\appendix
\section{Beam width and footprint correction from a total-reflection scan}
\label{app:footprint}

A flat sample at grazing incidence intercepts part of an X-ray beam, so a reflected signal has to be divided by the intercepted fraction before it is read as a reflectivity. This appendix derives that fraction for a Gaussian beam, infers the beam width and the incident count from six readings on a wafer, and carries the errors of the readings through to the correction. Changes of natural logarithms are quoted in per cent, and $\pm$ denotes one standard deviation.

\subsection{The intercepted fraction}

The beam is treated in geometrical optics as a bundle of parallel rays. The coordinate $z$ lies in the plane of incidence, perpendicular to the rays, with $z=0$ on the beam axis. The intensity profile, normalised to unit area, is
\begin{equation}
p(z)=\frac{1}{\sqrt{2\pi}\,s}\exp\!\left(-\frac{z^2}{2s^2}\right),
\label{eq:profile}
\end{equation}
so that $s$ is the standard deviation of the intensity and the full width at half maximum is $2\sqrt{2\ln 2}\,s$.

The reflecting surface is plane and has length $L$ in the plane of incidence. The grazing angle $\theta$ is measured from the surface, with $0<\theta<\pi/2$, and the centre of the surface lies at $z=h$. A point at distance $\xi$ from the centre along the surface then has $z=h+\xi\sin\theta$. The surface therefore receives the rays with $|z-h|\le a$, where $a=\tfrac12L\sin\theta$, and these carry the fraction
\begin{equation}
F(h,s)=\int_{h-a}^{h+a}p(z)\,dz
=\frac12\left[\operatorname{erf}\frac{a+h}{\sqrt2\,s}+\operatorname{erf}\frac{a-h}{\sqrt2\,s}\right]
\label{eq:general}
\end{equation}
of the beam, with $\operatorname{erf}u=(2/\sqrt\pi)\int_0^u e^{-t^2}dt$. For a centred sample, $h=0$, this becomes
\begin{equation}
F=\operatorname{erf}u,\qquad u=\frac{L\sin\theta}{2\sqrt2\,s}.
\label{eq:centred}
\end{equation}
The footprint correction is multiplication by $1/F$. For $u\to0$ the fraction approaches $L\sin\theta/(\sqrt{2\pi}\,s)$, which is the projected length times the peak of the profile, and for $u\to\infty$ it approaches 1.

Differentiating Eq.~\eqref{eq:centred} gives the response of $F$ to its three arguments,
\begin{equation}
d\ln F=\eta\,\bigl(d\ln L-d\ln s+\cot\theta\,d\theta\bigr),
\label{eq:differential}
\end{equation}
in terms of the sensitivity
\begin{equation}
\eta(u)=\frac{d\ln\operatorname{erf}u}{d\ln u}
=\frac{2u\,e^{-u^2}}{\sqrt\pi\,\operatorname{erf}u}
=\left[\int_0^1 e^{u^2(1-t^2)}\,dt\right]^{-1}.
\label{eq:eta}
\end{equation}
The last form follows from rescaling the integration variable in the error function by $u$. Its integrand equals 1 at $u=0$ and grows with $u$ without bound for each $t<1$. Hence $\eta$ decreases strictly from 1 to 0 as $u$ runs from 0 to infinity.

\subsection{Signal model and readings}

The sample is a centred wafer of diameter $L=300$~mm. Its surface is modelled as a non-absorbing mirror of refractive index $\cos\theta_c$, with an assumed critical angle $\theta_c=0.2^\circ$, and the results below belong to this model. For an electric field perpendicular to the plane of incidence, a time dependence $e^{-i\omega t}$ and $\theta<\theta_c$, the Fresnel amplitude is
\begin{equation}
\rho=\frac{\sin\theta-i\kappa}{\sin\theta+i\kappa},\qquad
\kappa=\sqrt{\sin^2\theta_c-\sin^2\theta}.
\label{eq:fresnel}
\end{equation}
Numerator and denominator are complex conjugates, so the reflectivity is $R=|\rho|^2=1$. The detector is taken to register the specularly reflected beam in full and nothing else, with the same exposure at each angle. The mean count at the angle $\theta_i$ is then
\begin{equation}
m_i=A\,F_i,\qquad F_i=\operatorname{erf}u_i,\qquad u_i=\frac{L\sin\theta_i}{2\sqrt2\,s},
\label{eq:model}
\end{equation}
where $A$ is the mean count that the whole incident beam would give.

Table~\ref{tab:data} lists six readings $N_i$, all taken below $\theta_c$. They were made for this exercise and are rounded to the nearest ten counts. The problem is to find $A$ and $s$ from them, and then the intercepted fraction $F_*$ at the working angle $\theta_*=0.10^\circ$, each with its error.

\begin{table}[ht]
\centering
\caption{Readings made for the exercise.}
\label{tab:data}
\begin{tabular}{ccc}
\hline
$i$ & $\theta_i$ (degrees) & $N_i$ (counts)\\
\hline
1 & 0.02 & 15940\\
2 & 0.04 & 28030\\
3 & 0.06 & 35480\\
4 & 0.08 & 38730\\
5 & 0.10 & 39490\\
6 & 0.15 & 40040\\
\hline
\end{tabular}
\end{table}

The readings are treated as independent Poisson counts, whose variance equals their mean. To first order in the fluctuations, the logarithmic errors $\varepsilon_i=\ln(N_i/m_i)$ then have zero mean and variance $1/m_i$, which is estimated by $1/N_i$. Their standard deviations range from $0.50\,\%$ to $0.79\,\%$. A rounding error distributed uniformly over ten counts would raise the variance of the smallest reading by $0.05\,\%$ of its value, and it is left out.

The beam is taken to run along a diameter of the wafer, with a lateral distribution that is independent of $z$ and confined to an assumed width $B=10$~mm. Its rays then meet chords with lengths between $(L^2-B^2)^{1/2}$ and $L$, and the intercepted fraction is an average of Eq.~\eqref{eq:centred} over these chords. Because $\eta<1$, Eq.~\eqref{eq:differential} bounds the resulting decrease of $\ln F$ by $-\tfrac12\ln(1-B^2/L^2)=0.056\,\%$. This is less than a fifth of the smallest counting error, and the length $L$ is used for all rays.

\subsection{Inversion from two angles}

For two angles $\theta_j<\theta_k$, the ratio of the mean counts does not contain $A$. By Eq.~\eqref{eq:differential} it obeys
\begin{equation}
Q(s)=\frac{\operatorname{erf}u_j}{\operatorname{erf}u_k},\qquad
\frac{d\ln Q}{d\ln s}=-(\eta_j-\eta_k)<0,
\label{eq:ratio}
\end{equation}
where $\eta_i=\eta(u_i)$ and the inequality follows from $u_j<u_k$. The ratio tends to 1 for $s\to0$ and to $\sin\theta_j/\sin\theta_k$ for $s\to\infty$. An observed ratio strictly between these limits therefore corresponds to one and only one width, and a ratio outside them corresponds to none.

The first and last readings give $N_1/N_6=0.3981$, which lies between the lower limit $0.1333$ and 1. Solving $Q(s)=N_1/N_6$ yields $s=100.4\,\mu\mathrm{m}$.

Errors in the two readings change $\ln Q$ by $\varepsilon_j-\varepsilon_k$. Equation~\eqref{eq:ratio} converts this into a change of the inferred width and its standard deviation,
\begin{equation}
\Delta\ln s=-\frac{\varepsilon_j-\varepsilon_k}{\eta_j-\eta_k},\qquad
\frac{\sigma_s}{s}=\frac{\sqrt{1/N_j+1/N_k}}{\eta_j-\eta_k}.
\label{eq:pairerror}
\end{equation}
The factor $1/(\eta_j-\eta_k)$ exceeds 1 for any pair, since both sensitivities lie between 0 and 1. For readings 1 and 6 it is $1.10$, which gives $\sigma_s=1.0\,\mu\mathrm{m}$. For readings 5 and 6, at the same width, it is $14.6$. The factor diverges when both angles lie far out on the plateau, where the counts tend to $A$. It also diverges when both lie far down in the linear range, where the counts depend on $A$ and $s$ through the ratio $A/s$. For given counts $N_j$ and $N_k$, the relative error $\sigma_s/s$ in Eq.~\eqref{eq:pairerror} is inversely proportional to the separation $\eta_j-\eta_k$ of the two sensitivities.

\subsection{Fit to all readings}

The six readings are combined by minimising
\begin{equation}
\chi^2=\sum_i w_i\,(y_i-\ln A)^2,\qquad y_i(s)=\ln\frac{N_i}{F_i(s)},\qquad w_i=N_i,
\label{eq:chi}
\end{equation}
in which each weight is the inverse of the estimated variance of $\ln N_i$. A bar denotes the weighted mean, as in $\bar\eta=\sum_i w_i\eta_i/W$, and we define
\begin{equation}
W=\sum_i w_i,\qquad d_i=\eta_i-\bar\eta,\qquad S=\sum_i w_i d_i^2 .
\label{eq:sums}
\end{equation}
These definitions imply $\sum_i w_id_i=0$. Since $\partial y_i/\partial\ln s=\eta_i$, the derivatives of $\chi^2$ with respect to $\ln A$ and $\ln s$ vanish when
\begin{equation}
\ln A=\bar y,\qquad \sum_i w_i\,d_i(s)\,y_i(s)=0 .
\label{eq:normal}
\end{equation}
The second condition is an equation for $s$ alone, and the first then supplies $A$. The root next to the two-angle estimate is a minimum of $\chi^2$ and gives
\begin{equation}
\hat s=100.4\,\mu\mathrm{m},\qquad \hat A=40047\ \text{counts}.
\label{eq:estimates}
\end{equation}
Table~\ref{tab:fit} shows the model at these values, together with the residuals $r_i=y_i-\bar y$ divided by their counting errors. The sums of Eq.~\eqref{eq:sums} are $W=197710$ and $S=16733$, with $\bar\eta=0.298$.

\begin{table}[ht]
\centering
\caption{The fitted model and its normalised residuals.}
\label{tab:fit}
\begin{tabular}{cccccr}
\hline
$i$ & $u_i$ & $F_i$ & $\eta_i$ & $\hat AF_i$ & $\sqrt{w_i}\,r_i$\\
\hline
1 & 0.369 & 0.3979 & 0.913 & 15936 & $0.03$\\
2 & 0.737 & 0.7030 & 0.687 & 28153 & $-0.73$\\
3 & 1.106 & 0.8823 & 0.416 & 35332 & $0.79$\\
4 & 1.475 & 0.9630 & 0.196 & 38565 & $0.84$\\
5 & 1.844 & 0.9909 & 0.070 & 39682 & $-0.96$\\
6 & 2.765 & 0.9999 & 0.001 & 40044 & $-0.02$\\
\hline
\end{tabular}
\end{table}

\subsection{Propagation of the counting errors}

The calculation is carried to first order in the errors $\varepsilon_i$, with the weights and sensitivities held at their fitted values. Changes $\Delta\ln A$ and $\Delta\ln s$ of the parameters change $\ln m_i$ by $\Delta\ln A-\eta_i\,\Delta\ln s$. The fit is therefore a weighted straight-line regression of $\varepsilon_i$ on $\eta_i$, with intercept $\Delta\ln A$ and slope $-\Delta\ln s$. Its solution is
\begin{equation}
\Delta\ln s=-\frac1S\sum_i w_i d_i\,\varepsilon_i,\qquad
\Delta\ln A=\bar\varepsilon+\bar\eta\,\Delta\ln s .
\label{eq:response}
\end{equation}
An excess count at a small angle, where $d_i>0$, lowers the inferred width, and an excess count on the plateau raises it.

For independent errors of variance $1/w_i$, the mean $\bar\varepsilon$ has variance $1/W$, and the sum $\sum_i w_id_i\varepsilon_i$ has variance $S$. The two are uncorrelated because their covariance is $\sum_i w_id_i/W=0$. Equation~\eqref{eq:response} then gives
\begin{equation}
\operatorname{var}\ln\hat s=\frac1S,\qquad
\operatorname{var}\ln\hat A=\frac1W+\frac{\bar\eta^2}{S},\qquad
\operatorname{cov}(\ln\hat A,\ln\hat s)=\frac{\bar\eta}{S}.
\label{eq:covariance}
\end{equation}
The standard deviation of the width is $0.77\,\%$, or $0.78\,\mu\mathrm{m}$, and that of the incident count is $0.32\,\%$, or $129$ counts. The correlation coefficient is $0.72$. It is positive because a wider beam loses more rays past the sample, which a larger $A$ partly makes up.

The same regression provides a check of the model. Of the six independent components $\sqrt{w_i}\,\varepsilon_i$, each of unit variance, the fit removes the projections on two orthogonal vectors with components $\sqrt{w_i}$ and $\sqrt{w_i}\,d_i$. The expected minimum of $\chi^2$ is therefore $6-2=4$. The value found is $2.79$, so the residuals do not exceed what the counting errors lead one to expect.

Compared with the fitted count $\hat AF$, drawn against $\theta$ for $L=300$~mm and $\hat s=100.4\,\mu\mathrm{m}$, the six readings follow the curve from its nearly linear rise to the plateau at $\hat A=40047$ counts. The linear limit $\hat AL\sin\theta/(\sqrt{2\pi}\,\hat s)$ meets the plateau at $\theta=0.048^\circ$, where the wafer intercepts only the fraction $0.79$ of the beam. The readings lie on both sides of this angle, which allows the fit to separate $A$ from $s$.

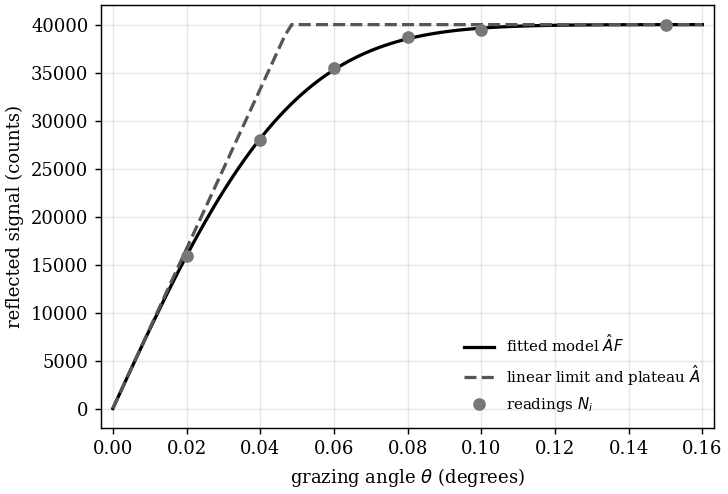

Equation~\eqref{eq:covariance} also limits what another choice of angles could achieve. Since $\eta_i^2<\eta_i$, we have $S/W<\bar\eta(1-\bar\eta)\le\tfrac14$. For a given total count $W$, the relative standard deviation of the width thus exceeds $2/\sqrt W$, which is $0.45\,\%$ here.

At an angle with sensitivity $\eta$, the fitted fraction changes by $\Delta\ln F=-\eta\,\Delta\ln s$. The fitted product $AF$ changes by $\bar\varepsilon-(\eta-\bar\eta)\,\Delta\ln s$, again a sum of uncorrelated terms. Hence
\begin{equation}
\operatorname{var}\ln\hat F=\frac{\eta^2}{S},\qquad
\operatorname{var}\ln(\hat A\hat F)=\frac1W+\frac{(\eta-\bar\eta)^2}{S}.
\label{eq:varF}
\end{equation}
At the working angle the sensitivity is $\eta_*=0.0702$, and
\begin{equation}
F_*=0.9909\pm0.0005,\qquad
\frac{1}{F_*}=1.0092\pm0.0005.
\label{eq:Fstar}
\end{equation}
The relative error of the correction is $0.054\,\%$ at this angle. At the smallest angle of the scan, where the correction factor is $2.51$, it rises to $0.71\,\%$.

A further, independent reading $N$ on a centred sample of the same length, with the same beam and exposure, gives the reflectivity $N/(\hat A\hat F)$. The variance of its logarithm is $1/N$ plus the second expression in Eq.~\eqref{eq:varF}. At $\theta_*$ that expression corresponds to a standard deviation of $0.29\,\%$. This exceeds the error of $F_*$ because the incident count has been inferred from the scan as well.

\subsection{Systematic errors}

Equation~\eqref{eq:response} applies to any small change of the logarithmic readings. Let an effect that is absent from Eq.~\eqref{eq:model} add $b\,g_i$ to $\ln m_i$, where $b$ is its size and $g_i$ its pattern over the angles. To first order in $b$ it shifts the fitted width and the fitted fraction by
\begin{equation}
\Delta\ln s=-Kb,\qquad \Delta\ln\hat F=\eta Kb,\qquad K=\frac1S\sum_i w_i d_i\,g_i .
\label{eq:bias}
\end{equation}
The error of the correction is measured by $E=\ln(\hat F_*/F_*^{\mathrm{true}})$, where the true fraction includes any change that the effect itself produces.

\paragraph{Length.} If the reflecting length is $L(1+b)$, Eq.~\eqref{eq:differential} gives $g_i=\eta_i$. Then $K=1$, because $\sum_i w_id_i\eta_i=S$, and the fitted width is too small by the fraction $b$. The fitted and true values of $\ln F_*$ both rise by $\eta_*b$, so $E=0$. The scan determines the ratio $L/s$, and this ratio is all that Eq.~\eqref{eq:centred} needs at a given angle.

\paragraph{Zero of the angle.} If the true angles are $\theta_i+\theta_0$, then $b=\theta_0$ and $g_i=\eta_i\cot\theta_i$, with $\theta_0$ in radians. The true fraction changes too, so that $E=(\eta_*K-g_*)\,\theta_0$, where $g_*=\eta_*\cot\theta_*$. For the present scan $K$ amounts to $38.6$ per degree. An offset of $0.00020^\circ$ therefore shifts the width by as much as its statistical standard deviation.

\paragraph{Loss of reflectivity.} Let the reflectivity fall with angle according to the model law $\ln R=-\gamma\theta/\theta_*$. Then $b=\gamma$ and $g_i=-\theta_i/\theta_*$, which gives $K=1.27$. The loss lowers the plateau relative to the readings at small angles, and the fit returns a narrower beam. The true fraction is unchanged, so $E=\eta_*K\gamma$.

\paragraph{Height.} Let the centre of the wafer lie at the same $h\ne0$ for all angles. The profile of Eq.~\eqref{eq:profile} satisfies $\partial p/\partial(s^2)=\tfrac12\,\partial^2p/\partial z^2$, and Eq.~\eqref{eq:general} therefore satisfies
\begin{equation}
\frac{\partial F}{\partial(s^2)}=\frac12\,\frac{\partial^2F}{\partial h^2}.
\label{eq:diffusion}
\end{equation}
Write $F^{(n)}$ for the $n$th derivative with respect to $h$ at $h=0$. Because $F$ is even in $h$, the expansion of $F(h,s)$ has the terms $h^2F^{(2)}/2$ and $h^4F^{(4)}/24$ after the constant. By Eq.~\eqref{eq:diffusion}, the expansion of $F(0,\sqrt{s^2+h^2})$ has the terms $h^2F^{(2)}/2$ and $h^4F^{(4)}/8$ after the same constant. The difference begins with $-h^4F^{(4)}/12$, and inserting $F^{(4)}=2u(3-2u^2)e^{-u^2}/(\sqrt\pi\,s^4)$ gives
\begin{equation}
F(h,s)=F\bigl(0,\sqrt{s^2+h^2}\bigr)
+\frac{u\,(2u^2-3)\,e^{-u^2}}{6\sqrt\pi}\,\frac{h^4}{s^4}+O\!\left(\frac{h^6}{s^6}\right).
\label{eq:height}
\end{equation}
Through second order in $h$, a displaced wafer thus gives the same scan as a centred wafer in a beam of width $\sqrt{s^2+h^2}$. In the notation of Eq.~\eqref{eq:bias}, $b=h^2/(2s^2)$, $g_i=-\eta_i$ and $K=-1$. The fitted width is too large for either sign of $h$, while $E=0$ at this order.

Table~\ref{tab:bias} evaluates the last three effects for assumed sizes. Beside each first-order value it gives the result of a refit, in which noise-free counts are generated from $\hat A$ and $\hat s$ with the effect included in full, and Eq.~\eqref{eq:chi} is minimised again with the original weights. Each of the three shifts of the width exceeds its statistical standard deviation. For the height offset, the error of the correction nevertheless stays below the statistical error of $F_*$, as the cancellation in Eq.~\eqref{eq:height} leaves it with no term of second order.

\begin{table}[ht]
\centering
\caption{Shift of the fitted width and error $E$ of the fraction at $\theta_*$, in per cent, for assumed sizes of three effects.}
\label{tab:bias}
\begin{tabular}{lrrrr}
\hline
 & \multicolumn{2}{c}{$\Delta\ln s$} & \multicolumn{2}{c}{$E$}\\
Assumed effect & first order & refit & first order & refit\\
\hline
$\theta_0=0.001^\circ$ & $-3.86$ & $-3.83$ & $0.201$ & $0.172$\\
$\gamma=0.01$ & $-1.27$ & $-1.26$ & $0.089$ & $0.085$\\
$h=20\,\mu\mathrm{m}$ & $1.98$ & $1.98$ & $0$ & $-0.006$\\
\hline
\end{tabular}
\end{table}

\subsection{The angle zero as a third unknown}

The size $b$ of an effect can be inferred from the scan to the extent that its pattern differs from the patterns of $A$ and $s$. The part of $g_i$ that these two parameters cannot absorb, and its weighted square sum, are
\begin{equation}
g_i^\perp=g_i-\bar g-Kd_i,\qquad T=\sum_i w_i\,(g_i^\perp)^2 .
\label{eq:perp}
\end{equation}
By construction $\sum_i w_ig_i^\perp=0$ and $\sum_i w_id_ig_i^\perp=0$. For the length and the height, $g_i^\perp$ vanishes at every angle, so neither can be separated from $s$ at first order in $b$. For $T>0$, regression of the residuals on $g_i^\perp$ gives
\begin{equation}
\hat b=\frac1T\sum_i w_i\,g_i^\perp r_i,\qquad \operatorname{var}\hat b=\frac1T,
\label{eq:bhat}
\end{equation}
and the two orthogonality relations make $\hat b$ uncorrelated with the estimates of the two-parameter fit.

Take $b=\theta_0$. Removing $\hat b\,g_i$ from the logarithmic readings changes $\ln\hat s$ by $K\hat b$, according to Eq.~\eqref{eq:bias}. At the nominal angle $\theta_*$, the change of the width and the change of the true angle together alter $\ln\hat F_*$ by $(g_*-\eta_*K)\,\hat b$. The variances of the three-parameter estimates are consequently
\begin{equation}
\operatorname{var}\ln\hat s=\frac1S+\frac{K^2}{T},\qquad
\operatorname{var}\ln\hat F_*=\frac{\eta_*^2}{S}+\frac{(g_*-\eta_*K)^2}{T}.
\label{eq:varthree}
\end{equation}
The readings give $\hat\theta_0=(-0.00011\pm0.00041)^\circ$, which is within one standard deviation of zero. Leaving the zero free multiplies the relative error of the width by $2.3$.

For parallel rays with a Gaussian profile on a centred, totally reflecting wafer, the readings thus yield $s=(100.4\pm0.8)\,\mu\mathrm{m}$ when the zero of the angle is known, corresponding to a full width at half maximum of $236\,\mu\mathrm{m}$. The wafer then intercepts the fraction $0.9909\pm0.0005$ of the beam at $0.10^\circ$. When the zero is inferred from the same readings, the results to first order in the offset are $s=(100.0\pm1.8)\,\mu\mathrm{m}$ and $F_*=0.9911\pm0.0010$.